# The universal Lindblad equation and its error bound

A finite quantum system coupled to thermal baths obeys a Lindblad equation with one jump operator per bath channel, up to an error that we bound on this page. The bound contains a rate $G$ and a time $\tau$, both computed from the bath spectra, and it contains no level spacing of the system. We first derive the Redfield equation with a bounded remainder. We then bring it to Lindblad form, up to a further bounded remainder, by a transformation that differs from the identity by at most $G\tau/2$ in norm. Finally we bound the distance between the solutions.

## 1. Premises and conventions

We set $\hbar=1$ until the numerical illustration. Sections 1 to 8 treat one channel, with the Hamiltonian

$$H=H_S+H_B+A\otimes B .$$

- **P1, system.** The system has a finite-dimensional Hilbert space and a time-independent Hamiltonian $H_S$, which may be degenerate. The operator $A$ is Hermitian with operator norm $\Vert A\Vert\le1$; the coupling strength is contained in $B$.
- **P2, bath.** The bath is a continuum of harmonic oscillators in a thermal state $\rho_B$, and $B$ is Hermitian and linear in their ladder operators. Hence $\langle B\rangle=0$ and Wick's theorem holds: the average of a product of $B$ operators is the sum over all pairings, with the order inside each pair kept.
- **P3, initial state.** At $t=0$ the joint state is the product $\rho(0)\otimes\rho_B$.
- **P4, bath memory.** The variance $\langle B^2\rangle$ and the integrals $I_0$ and $I_1$ of Section 2 are finite.

We work in the interaction picture, where $A(t)=e^{iH_St}Ae^{-iH_St}$ and $B(t)=e^{iH_Bt}Be^{-iH_Bt}$. The joint state is $\chi(t)$ and the reduced state is $\rho(t)=\mathrm{tr}_B\,\chi(t)$. The bath correlation function and the bath spectrum are

$$C(t-s)=\langle B(t)B(s)\rangle,\qquad \gamma(\omega)=\int_{-\infty}^{\infty}dt\,e^{i\omega t}C(t).$$

The function $C$ is positive definite, so $\gamma(\omega)\ge0$ by Bochner's theorem. Integrals without limits run over the real line, $\theta$ is the unit step function, and "h.c." adds the Hermitian conjugate of the preceding term.

Distances between states are measured in the trace norm $\Vert X\Vert_1=\mathrm{tr}\sqrt{X^\dagger X}$. This norm is unchanged by unitary evolution, and it is not increased by a partial trace or by multiplication with $A(t)$ from either side. A commutator has two terms and the conjugate doubles them, so for any operator $X$

$$\big\Vert\,[X,A(t)]+\text{h.c.}\,\big\Vert_1\le4\Vert X\Vert_1. \tag{1}$$

Calligraphic letters denote maps on operators. For a map $\mathcal S$ that preserves Hermiticity, $\Vert\mathcal S\Vert$ is the largest value of $\Vert\mathcal SX\Vert_1$ over Hermitian $X$ with $\Vert X\Vert_1=1$.

## 2. The square root of the bath spectrum

Because $\gamma$ is non-negative, it has a real non-negative square root. We define

$$g(t)=\frac1{2\pi}\int d\omega\,e^{-i\omega t}\sqrt{\gamma(\omega)},\qquad \sqrt{\gamma(\omega)}=\int dt\,e^{i\omega t}g(t). \tag{2}$$

The square root is real, so $g(-t)=g(t)^*$ and $|g|$ is even. The convolution theorem turns $\gamma=\sqrt\gamma\,\sqrt\gamma$ into

$$C(u)=\int dx\,g(x)\,g(u-x). \tag{3}$$

With $I_0=\int dt\,|g(t)|$ and $I_1=\int dt\,|t|\,|g(t)|$, the rate and the time that enter the bound are

$$G=4I_0^2,\qquad \tau=\frac{I_1}{I_0}. \tag{4}$$

Two integrals over the half-plane $x+y>0$ are needed. The reflection $(x,y)\to(-x,-y)$ exchanges this half-plane with its complement and leaves $|g(x)g(y)|$ and $|x|$ unchanged. Each integral is therefore half of the integral over the whole plane:

$$\begin{aligned}4\iint dx\,dy\,\theta(x+y)\,|g(x)g(y)|&=2I_0^2=\tfrac12G,\\ 4\iint dx\,dy\,\theta(x+y)\,|x|\,|g(x)g(y)|&=2I_0I_1=\tfrac12G\tau.\end{aligned} \tag{5}$$

We now take absolute values in (3), put $u=x+y$, and use $u\le|x|+|y|$ for the first moment. Equation (5) then gives

$$4\int_0^\infty du\,|C(u)|\le\tfrac12G,\qquad 4\int_0^\infty du\,u\,|C(u)|\le G\tau. \tag{6}$$

## 3. Equation of motion of the reduced state

The partial trace of the von Neumann equation is

$$\dot\rho(t)=-i\big[A(t),\,\mathrm{tr}_B\{B(t)\chi(t)\}\big]. \tag{7}$$

Let $\mathcal U(t,s)$ be the unitary evolution of joint operators from $s$ to $t$, so that $\chi(t)=\mathcal U(t,0)\chi(0)$. Its Dyson series consists of time-ordered vertices. A vertex at time $s$ multiplies either from the left by $-iA(s)B(s)$ or from the right by $+iA(s)B(s)$.

By P3, each term of $\mathrm{tr}_B\{B(t)\chi(t)\}$ contains a thermal average of $B$ operators, to which P2 applies. A term with an even number of vertices vanishes. A term with an odd number $n$ has $n!!$ pairings, and $|C(u)|\le C(0)$, so its trace norm is at most $(2t)^n\,n!!\,C(0)^{(n+1)/2}/n!$. These numbers have a finite sum for every $t$, and the series may be rearranged.

We sort the pairings by the partner of $B(t)$. A left vertex at time $s$ gives the factor $C(t-s)$. A right vertex gives $C(s-t)=C(t-s)^*$, because the cyclic property of the trace places its $B(s)$ to the left of $B(t)$. In both cases the operator $A(s)$ stays at the position of the vertex. The remaining vertices, paired in all ways, sum back to the full evolution before and after $s$. Therefore

$$\mathrm{tr}_B\{B(t)\chi(t)\}=-i\int_0^tds\,\big\{C(t-s)\,Y(t,s)-C(t-s)^*\,Y(t,s)^\dagger\big\},$$

where

$$Y(t,s)=\mathrm{tr}_B\big\{\mathcal U(t,s)[A(s)\chi(s)]\big\}.$$

Inserting this in (7) gives, with no approximation so far,

$$\dot\rho(t)=\int_0^tds\,C(t-s)\,[Y(t,s),A(t)]+\text{h.c.} \tag{8}$$

The operator $Y$ is obtained from a density matrix by multiplication with $A(s)$, unitary evolution and a partial trace. Hence $\Vert Y\Vert_1\le1$, and (1) and (6) limit the speed of the reduced state:

$$\Vert\dot\rho(t)\Vert_1\le\tfrac12G. \tag{9}$$

## 4. The Redfield equation and its remainder

Equation (8) closes if $Y(t,s)$ is replaced by $A(s)\rho(t)$. To bound the difference between the two, we differentiate $Y$ with respect to its first argument:

$$\partial_tY(t,s)=-i\big[A(t),\,\mathrm{tr}_B\{B(t)\,\mathcal U(t,s)[A(s)\chi(s)]\}\big].$$

The partial trace here has the same Dyson series as the one in (7), with one extra factor $A(s)$ that carries no bath operator. We again pair $B(t)$ with a left or right vertex, at a time $s'$ between $0$ and $t$. Each choice gives $C(t-s')$ or its conjugate, times an operator made from $\chi(0)$ by unitary evolution, two multiplications with $A$ and a partial trace. That operator has trace norm at most 1. The two sides of the vertex and the two terms of the commutator supply a factor 4, so (6) gives $\Vert\partial_tY\Vert_1\le G/2$.

At equal times $Y(s,s)=A(s)\rho(s)$. The triangle inequality and (9) then yield

$$\Vert Y(t,s)-A(s)\rho(t)\Vert_1\le\Vert Y(t,s)-Y(s,s)\Vert_1+\Vert\rho(s)-\rho(t)\Vert_1\le G\,(t-s). \tag{10}$$

We define the Redfield generator by

$$\mathcal R(t)X=\int_0^\infty du\,C(u)\,[A(t-u)X,A(t)]+\text{h.c.} \tag{11}$$

Equation (8) becomes

$$\dot\rho=\mathcal R(t)\rho+\xi_1(t)+\xi_2(t). \tag{12}$$

The remainder $\xi_1$ comes from the replacement of $Y$. By (1) and (10) its norm is at most $4G\int_0^\infty du\,u|C(u)|$. The remainder $\xi_2$ comes from extending the integral over $u=t-s$ from $t$ to infinity. Its norm is at most $4\int_t^\infty du\,|C(u)|$, which tends to zero at long times and whose integral over $t$ is $4\int_0^\infty du\,u|C(u)|$. With (6),

$$\Vert\xi_1(t)\Vert_1\le G^2\tau,\qquad \int_0^\infty dt\,\Vert\xi_2(t)\Vert_1\le G\tau. \tag{13}$$

## 5. A Lindblad generator from the same kernel

The convolution (3) splits the delay $u$ between the two coupling operators into parts $x$ and $y$, which meet at an intermediate time $v$. For Hermitian $X$ we define the kernel

$$\mathcal F(v;x,y)X=\theta(x+y)\,g(x)g(y)\,[A(v-y)X,\,A(v+x)]+\text{h.c.}$$

By (1) it obeys

$$\Vert\mathcal F(v;x,y)\Vert\le4\,\theta(x+y)\,|g(x)g(y)|. \tag{14}$$

Inserting (3) in (11) with $u=x+y$ shows that $\mathcal R(t)$ collects the contributions whose later operator acts at time $t$, that is, those with $v+x=t$. We define a second generator $\mathcal L(t)$ that collects the contributions whose intermediate time is $t$:

$$\mathcal R(t)=\iint dx\,dy\,\mathcal F(t-x;x,y),\qquad \mathcal L(t)=\iint dx\,dy\,\mathcal F(t;x,y). \tag{15}$$

Equations (5) and (14) bound both:

$$\Vert\mathcal R(t)\Vert\le\tfrac12G,\qquad \Vert\mathcal L(t)\Vert\le\tfrac12G. \tag{16}$$

To show that $\mathcal L$ has Lindblad form, write $A_+=A(t+x)$ and $A_-=A(t-y)$. The conjugate term of the kernel is

$$\theta(x+y)\,g(-x)g(-y)\,(A_+XA_--XA_-A_+).$$

In its integral we substitute $(x,y)\to(-y,-x)$. This exchanges $A_+$ with $A_-$, restores the factor $g(x)g(y)$, and turns $\theta(x+y)$ into $\theta(-x-y)$. The two step functions in front of $A_-XA_+$ add to one, and

$$\mathcal L(t)X=\iint dx\,dy\,g(x)g(y)\big\{A_-XA_+-\theta(x+y)A_+A_-X-\theta(-x-y)XA_+A_-\big\}.$$

Next we write $\theta(\pm u)=\tfrac12\pm\tfrac12\,\mathrm{sgn}\,u$. In the terms without the sign function the two integrals factorise, and the terms with it form a commutator. We therefore define

$$\begin{aligned}L(t)&=\int dy\,g(y)\,A(t-y),\\ \Lambda(t)&=\frac1{2i}\iint dx\,dy\,\mathrm{sgn}(x+y)\,g(x)g(y)\,A(t+x)A(t-y).\end{aligned} \tag{17}$$

Since $g(y)^*=g(-y)$, the adjoint of the first is $L^\dagger(t)=\int dx\,g(x)A(t+x)$. The result is

$$\mathcal L(t)X=-i[\Lambda(t),X]+L(t)XL^\dagger(t)-\tfrac12\{L^\dagger(t)L(t),X\}. \tag{18}$$

The Lamb term $\Lambda$ is Hermitian: taking the adjoint reverses the sign of $1/2i$, and the substitution $(x,y)\to(-y,-x)$ restores the integrand while reversing the sign function. Equation (18) is thus a Lindblad generator with the single jump operator $L$. By the Gorini–Kossakowski–Sudarshan–Lindblad theorem, its propagator $\Phi(t,s)$ is completely positive and trace preserving for $t\ge s$.

## 6. The transformation between the two generators

The integrands in (15) are values of one function of $v$, taken at $v=t-x$ and at $v=t$. Their difference is the time derivative of an integral between these limits. We define

$$\mathcal M(t)=\iint dx\,dy\int_{t-x}^{t}dv\,\mathcal F(v;x,y),$$

and differentiation with respect to the limits gives

$$\dot{\mathcal M}(t)=\mathcal L(t)-\mathcal R(t). \tag{19}$$

The interval of $v$ has length $|x|$. Equation (14) and the second line of (5) therefore give

$$\Vert\mathcal M(t)\Vert\le\tfrac12G\tau. \tag{20}$$

We introduce the transformed state

$$\rho'(t)=[1+\mathcal M(t)]\,\rho(t).$$

The operator $\mathcal M\rho$ is Hermitian and is built from commutators, so $\rho'$ is Hermitian with unit trace. By (20) it lies within $G\tau/2$ of $\rho$ at all times. We differentiate it and use (12) and (19):

$$\dot\rho'=\mathcal R\rho+\xi_1+\xi_2+(\mathcal L-\mathcal R)\rho+\mathcal M\dot\rho .$$

The Redfield generator cancels. Substituting $\rho=\rho'-\mathcal M\rho$ in the term $\mathcal L\rho$ leaves

$$\dot\rho'=\mathcal L(t)\rho'+\xi_1+\xi_2+\xi_3,\qquad \xi_3=\mathcal M\dot\rho-\mathcal L\mathcal M\rho. \tag{21}$$

By (9), (16) and (20), each of the two terms of $\xi_3$ has norm at most $(G/2)(G\tau/2)$. Hence

$$\Vert\xi_3(t)\Vert_1\le\tfrac12G^2\tau. \tag{22}$$

The same step can be written as a relation between time-independent generators. Let $\mathcal K_0X=-i[H_S,X]$, and let $\mathcal R$, $\mathcal L$ and $\mathcal M$ without an argument now denote the values at $t=0$. Shifting all time arguments by $t$ gives $\mathcal M(t)=e^{-\mathcal K_0t}\mathcal Me^{\mathcal K_0t}$, and likewise for the other two maps. The Schrödinger-picture generators are therefore $\mathcal K_R=\mathcal K_0+\mathcal R$ and $\mathcal K_L=\mathcal K_0+\mathcal L$, and (19) reads $\mathcal M\mathcal K_0-\mathcal K_0\mathcal M=\mathcal L-\mathcal R$. Multiplying out and using this relation, we obtain

$$\begin{gathered}(1+\mathcal M)\,\mathcal K_R-\mathcal K_L\,(1+\mathcal M)=\mathcal M\mathcal R-\mathcal L\mathcal M,\\ \Vert\mathcal M\mathcal R-\mathcal L\mathcal M\Vert\le\tfrac12G^2\tau.\end{gathered} \tag{23}$$

For $G\tau<2$ the Neumann series of $(1+\mathcal M)^{-1}$ converges, with norm at most $1/(1-G\tau/2)$. Then

$$\big\Vert(1+\mathcal M)\,\mathcal K_R\,(1+\mathcal M)^{-1}-\mathcal K_L\big\Vert\le\frac{G^2\tau}{2-G\tau}. \tag{24}$$

The transformation is a necessary part of this statement. Under a rescaling $B\to\lambda B$, the bare difference $\mathcal R-\mathcal L$ scales as $\lambda^2$, whereas $G^2\tau$ scales as $\lambda^4$. If $\mathcal R\ne\mathcal L$, the bare difference therefore exceeds any fixed multiple of $G^2\tau$ at sufficiently weak coupling.

## 7. The operators in the energy basis

Let $P_n$ be the projector on the eigenspace of $H_S$ with energy $E_n$. The part of $A$ that lowers the system energy by $\omega$ is

$$A(\omega)=\sum_{E_n-E_m=\omega}P_mAP_n .$$

The interaction-picture operator at time $t$ is then $\sum_\omega e^{-i\omega t}A(\omega)$, or equally $\sum_\omega e^{i\omega t}A(\omega)^\dagger$, where the sums run over the Bohr frequencies. Inserting the first form in (17) at $t=0$ and using (2) gives the jump operator

$$L=\sum_\omega\sqrt{\gamma(\omega)}\,A(\omega). \tag{25}$$

For the Lamb term we insert the second form for the operator at time $x$ and the first form for the operator at time $-y$. We also use the principal-value representation $\mathrm{sgn}\,u=(i\pi)^{-1}\,\mathrm P\!\int d\nu\,e^{i\nu u}/\nu$. The integrals over $x$ and $y$ then factorise, and each is of the form (2):

$$\begin{gathered}\Lambda=\sum_{\omega,\omega'}f(\omega,\omega')\,A(\omega)^\dagger A(\omega'),\\ f(\omega,\omega')=-\frac1{2\pi}\,\mathrm P\!\int\frac{d\nu}{\nu}\sqrt{\gamma(\omega+\nu)\,\gamma(\omega'+\nu)} .\end{gathered} \tag{26}$$

The three maps of Section 6 follow from one function,

$$\begin{aligned}W(\omega,\omega')&=\iint dx\,dy\,\theta(x+y)\,g(x)g(y)\,e^{i\omega x+i\omega'y}\\ &=\tfrac12\sqrt{\gamma(\omega)\gamma(\omega')}+if(\omega,\omega').\end{aligned} \tag{27}$$

In the kernel $\mathcal F$, the term with frequencies $\omega$ and $\omega'$ carries the phase $e^{i\omega x+i\omega'y}e^{i(\omega-\omega')v}$. We set $v=0$ for $\mathcal L$, set $v=-x$ for $\mathcal R$, and integrate over $v$ from $-x$ to $0$ for $\mathcal M$. Each map takes the form

$$X\mapsto\sum_{\omega,\omega'}w(\omega,\omega')\,[A(\omega')X,\,A(\omega)^\dagger]+\text{h.c.}, \tag{28}$$

with the coefficients

$$w_{\mathcal L}=W(\omega,\omega'),\qquad w_{\mathcal R}=W(\omega',\omega'),\qquad w_{\mathcal M}=\frac{W(\omega,\omega')-W(\omega',\omega')}{i(\omega-\omega')}. \tag{29}$$

The Lindblad and Redfield coefficients agree for $\omega=\omega'$. The coefficient $w_{\mathcal M}$ is a difference quotient, and at $\omega=\omega'$ it equals $-i$ times the derivative of $W$ with respect to its first argument. By (5) its modulus is at most $G\tau/8$ for all frequencies, so coinciding Bohr frequencies produce no divergence.

## 8. Distance between the solutions

Let $\sigma(t)$ solve $\dot\sigma=\mathcal L(t)\sigma$ with $\sigma(0)=\rho(0)$. By (21), the difference $\delta=\rho'-\sigma$ obeys $\dot\delta=\mathcal L(t)\delta+\xi_1+\xi_2+\xi_3$, with $\delta(0)=\mathcal M(0)\rho(0)$. Variation of constants gives

$$\delta(t)=\Phi(t,0)\,\delta(0)+\int_0^tds\,\Phi(t,s)\,[\xi_1(s)+\xi_2(s)+\xi_3(s)]. \tag{30}$$

The propagator does not increase the trace norm of a Hermitian operator $X$. To see this, write $X=X_+-X_-$ with positive parts of orthogonal support. Both $\Phi X_\pm$ are positive and keep their traces, so $\Vert\Phi X\Vert_1\le\mathrm{tr}X_++\mathrm{tr}X_-=\Vert X\Vert_1$.

We can now add the contributions to (30). The initial value gives $G\tau/2$ by (20). The remainder $\xi_2$ gives $G\tau$ by (13). The remainders $\xi_1$ and $\xi_3$ together give $\tfrac32G^2\tau t$ by (13) and (22). Passing from $\rho'(t)$ back to $\rho(t)$ adds another $G\tau/2$. The sum is

$$\boxed{\ \Vert\rho(t)-\sigma(t)\Vert_1\le G\tau\left(2+\tfrac32Gt\right)\ } \tag{31}$$

The same argument compares $\sigma$ with the solution $\rho_R$ of the Redfield equation $\dot\rho_R=\mathcal R(t)\rho_R$ from the same initial state. In that case $\xi_1$ and $\xi_2$ are absent, and the remaining source term is $(\mathcal M\mathcal R-\mathcal L\mathcal M)\rho_R$. Let $N_R\ge1$ be the largest trace norm of $\rho_R$ up to time $t$. Then

$$\Vert\rho_R(t)-\sigma(t)\Vert_1\le N_R\,G\tau\left(1+\tfrac12Gt\right). \tag{32}$$

## 9. Several channels and the final result

Let the coupling be $\sum_\alpha A_\alpha\otimes B_\alpha$, where each channel $\alpha$ has its own independent bath and satisfies P1 to P4. Cross-correlations vanish, so each Wick pair joins two operators of the same channel. Equation (8) and the maps $\mathcal R$, $\mathcal L$ and $\mathcal M$ become sums over channels. We define

$$G=4\sum_\alpha I_{0\alpha}^2,\qquad G\tau=4\sum_\alpha I_{0\alpha}I_{1\alpha}. \tag{33}$$

With these definitions, (5) and (6) hold for the sums over channels. The derivatives $\dot\rho$ and $\partial_tY$ each contain one such sum, so both are bounded by the total $G/2$. All later estimates use these bounds and the summed forms of (5) and (6), and they keep their form.

In the Schrödinger picture the result is the **universal Lindblad equation**

$$\dot\sigma=-i\Big[H_S+\sum_\alpha\Lambda_\alpha,\ \sigma\Big]+\sum_\alpha\Big(L_\alpha\sigma L_\alpha^\dagger-\tfrac12\{L_\alpha^\dagger L_\alpha,\sigma\}\Big), \tag{34}$$

with $L_\alpha$ and $\Lambda_\alpha$ given by (25) and (26). Under P1 to P4, its generator is related to the Redfield generator by (23), and its solution obeys (31), since the trace norm is the same in both pictures. At fixed $Gt$, the right side of (31) vanishes in proportion to $G\tau$. The system Hamiltonian entered the estimates through $\Vert A(t)\Vert=\Vert A\Vert$, which holds for every $H_S$, so the bounds are independent of the level spacings.

## 10. Illustration: three adatoms between two baths

We take a model of a short Heisenberg chain of magnetic adatoms on an insulating layer. Each adatom is represented by an assumed spin $1/2$. All parameters are assumed, and the results are those of the model. We restore $\hbar$, keep $\omega$ as an angular frequency, and use dimensionless spin operators:

$$H_S=J\,(\mathbf S_1\cdot\mathbf S_2+\mathbf S_2\cdot\mathbf S_3),\qquad A_{\rm left}=2S_1^z,\qquad A_{\rm right}=2S_3^z .$$

Both coupling operators have norm 1. The total $S^z$ is conserved, and we work in the three-dimensional sector with one spin down. In the basis that labels the site of the down spin, the eigenstates and energies are

$$\begin{aligned}\phi_0&=(1,1,1)/\sqrt3,&E_0&=J/2,\\ \phi_1&=(1,0,-1)/\sqrt2,&E_1&=0,\\ \phi_2&=(1,-2,1)/\sqrt6,&E_2&=-J.\end{aligned}$$

The coupling matrices in this eigenbasis are $A_{kl}=\delta_{kl}-2a_ka_l$, where $a_k$ is the amplitude of $\phi_k$ on the end site concerned.

### The baths

For a bath at temperature $T$ we assume the spectrum

$$\gamma(\omega)=\gamma_m\exp\left[-\frac{(\omega-\omega_0)^2}{2\Omega^2}\right],\qquad \omega_0=\frac{\hbar\Omega^2}{2k_BT}.$$

This choice of $\omega_0$ gives $\gamma(-\omega)=e^{-\hbar\omega/k_BT}\gamma(\omega)$, the detailed-balance relation of a thermal bath. The Gaussian integral (2) yields

$$g(t)=\sqrt{\gamma_m}\,\frac{\Omega}{\sqrt\pi}\,e^{-\Omega^2t^2-i\omega_0t},\qquad I_0=\sqrt{\gamma_m},\qquad I_1=\frac{\sqrt{\gamma_m}}{\sqrt\pi\,\Omega}.$$

The two baths share $\gamma_m$ and $\Omega$, so (33) gives $G=8\gamma_m$ and $\tau=1/(\sqrt\pi\,\Omega)$.

In (27) we substitute $x=u/2+r$ and $y=u/2-r$. The integral separates into a Gaussian integral over all $r$ and one over $u>0$, with the result

$$W(\omega,\omega')=\gamma_m\,e^{-(\omega-\omega')^2/8\Omega^2}\left[\tfrac12e^{-z^2}+\frac{i}{\sqrt\pi}D(z)\right],\qquad z=\frac{\omega+\omega'-2\omega_0}{2\sqrt2\,\Omega}.$$

Here $D(z)=e^{-z^2}\int_0^zds\,e^{s^2}$ is Dawson's function. Its derivative $D'=1-2zD$ supplies $w_{\mathcal M}$ at equal frequencies.

We assume $\hbar\Omega$ = 1 meV and $\hbar\gamma_m$ = 0.001 meV, with assumed temperatures of 10 K on the left and 5 K on the right. These values give $\hbar G$ = 0.00800 meV, $\tau$ = 0.371 ps and $G\tau$ = 0.00451.

### Results

We compare two assumed exchange constants. For $J$ = 1 meV every level spacing exceeds $\hbar G$, and for $J$ = 0.001 meV every level spacing is below $\hbar G$. Equations (28) and (29) give $\mathcal R$, $\mathcal L$ and $\mathcal M$ as $9\times9$ matrices. The chain starts in $\rho_0=|\phi_0\rangle\langle\phi_0|$, and we propagate it by matrix exponentials to $t=1/\gamma_m$ = 0.658 ns, where $Gt=8$.

| Quantity | $J$ = 1 meV | $J$ = 0.001 meV | Bound |
|---|---|---|---|
| $\Vert(\mathcal R-\mathcal L)\rho_0\Vert_1/G$ | 0.0421 | 3.04 × 10⁻⁵ | 1, from (16) |
| $\Vert\mathcal M\rho_0\Vert_1$ | 0.00112 | 6.07 × 10⁻⁴ | 0.00226, from (20) |
| $\Vert(\mathcal M\mathcal R-\mathcal L\mathcal M)\rho_0\Vert_1/G$ | 7.32 × 10⁻⁵ | 1.10 × 10⁻⁷ | 0.00226, from (23) |
| $\Vert\rho_R(t)-\sigma(t)\Vert_1$ | 1.61 × 10⁻⁴ | 4.52 × 10⁻⁵ | 0.0226 times $N_R$, from (32) |

For the larger exchange constant, the bare difference in the first row exceeds $G^2\tau/2$ by a factor of 19. The residual after the transformation, in the third row, stays below $G^2\tau/2$ for both exchange constants. The second and fourth rows also stay below their bounds in both cases.

The coefficient $w_{\mathcal M}$ of the transformation levels off at a finite value as two Bohr frequencies merge, so closely spaced levels do not make $\mathcal M$ large. The figure shows its modulus from (29) against $\hbar(\omega-\omega')$ for the left bath, with $T$ = 10 K and $\hbar\Omega$ = 1 meV, at $\omega'=0$ and at $\hbar\omega'$ = ±1.5 meV. All three curves stay below the single-channel bound of Section 7, which for this bath equals $\gamma_m\tau/2$.

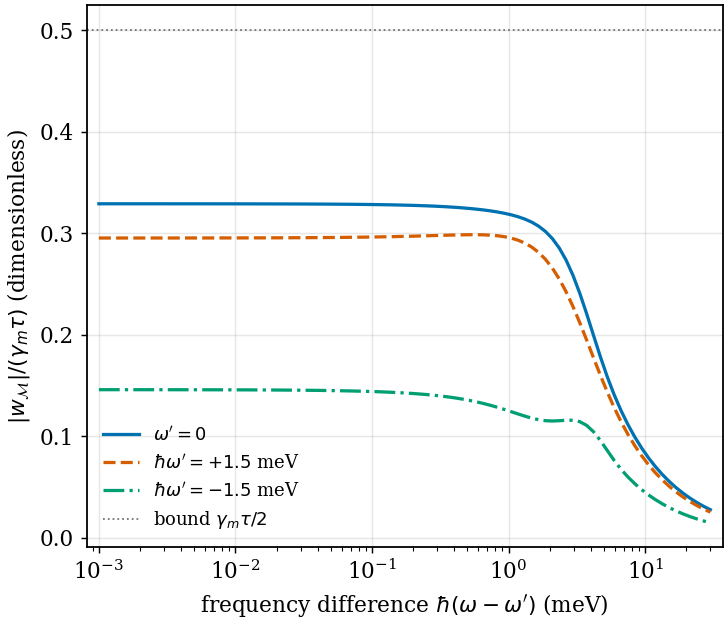

At time $t$, the Lindblad equation (34) gives a population of $\phi_0$ equal to 0.2993 for the larger exchange constant and 0.4673 for the smaller. The Redfield equation gives 0.2993 and 0.4673.

For the reduced state of the full model of chain and baths, (31) gives $\Vert\rho(t)-\sigma(t)\Vert_1\le14\,G\tau$ = 0.0632. The difference $\rho-\sigma$ is traceless, so its positive and negative parts each carry half of its trace norm, and no population can differ by more than that half. The population of $\phi_0$ in the full model therefore lies within 0.0316 of the Lindblad value, for both exchange constants.